# Estimating a switching field from an energy curve

**Problem.** A hafnia-like cell has two opposite polar states. What field along $+z$ removes the left-hand one, so that the cell reverses without thermal help? How does the answer change if the nonpolar oxygen shift $q$ is frozen at its tetragonal value?

The data come from a model energy with rough, round parameters. Its polar state is tetragonal, whereas that of real hafnia is orthorhombic.

**Setting up.** A field $F$ adds $-pF$ to the energy $E(p)$, where $p$ is the cell dipole. The shift $q$ carries no net dipole, so the field does not act on it directly. A stationary state needs

$$\frac{dE}{dp}=F.$$

The left well therefore disappears once $F$ exceeds the steepest upward slope between that well and the central hilltop.

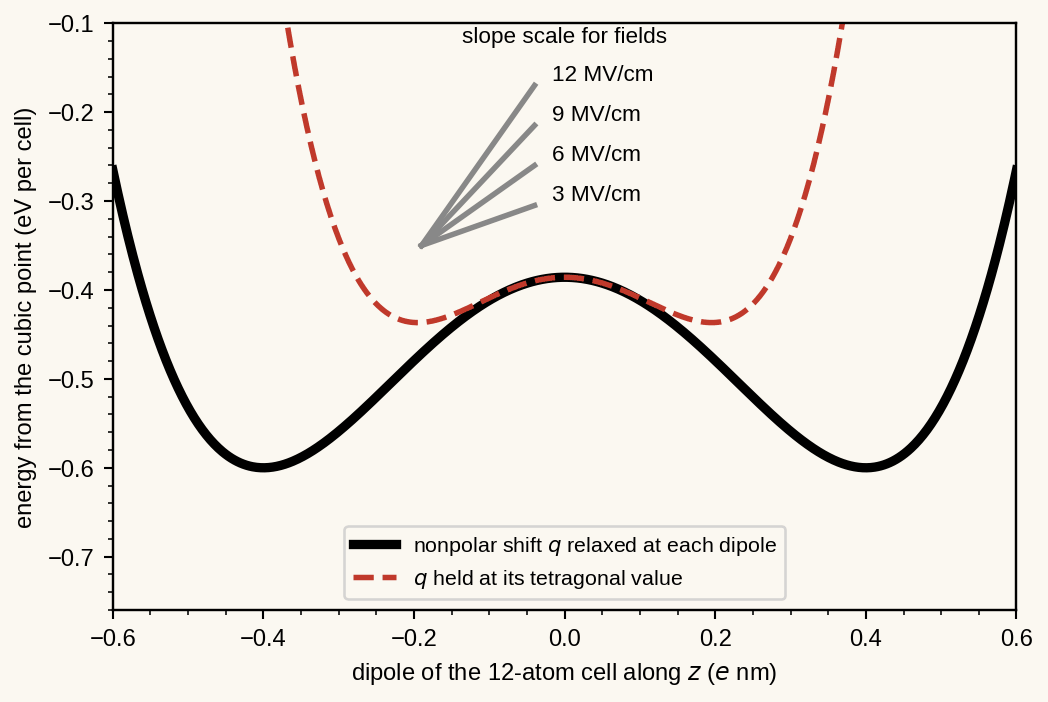

## Reading the slopes

On the black curve, the steepest part of this climb lies between $p=-0.3$ and $-0.2\ e\,\text{nm}$. The energy there rises from about $-0.56$ to $-0.48$ eV:

$$F\approx\frac{0.08\ \text{eV}}{0.10\ e\,\text{nm}}=0.8\ \text{V/nm}=8\ \text{MV/cm}.$$

Check this by laying a ruler along the climb and moving it, without turning, to the grey fan.

Now do the same for the red curve, which climbs most steeply near $p=-0.1\ e\,\text{nm}$. The ruler falls between the 3 and 6 MV/cm lines, nearer the lower one. With $q$ frozen, the field needed is about 4 MV/cm, half the first answer.

## What the comparison teaches

Freezing an internal motion has made reversal easier. Yet the two curves coincide around $p=0$: the polar instability at the hilltop is equally strong in both cases. The difference develops farther out. When $q$ is free, it grows with the dipole, and their coupling lowers the energy further. The well becomes deeper and more distant, with a steeper climb back.

Both estimates assume that the whole crystal reverses in step. Real films switch at about 1 to 2 MV/cm, and nucleation and moving domain walls offer them routes that this single-cell curve omits.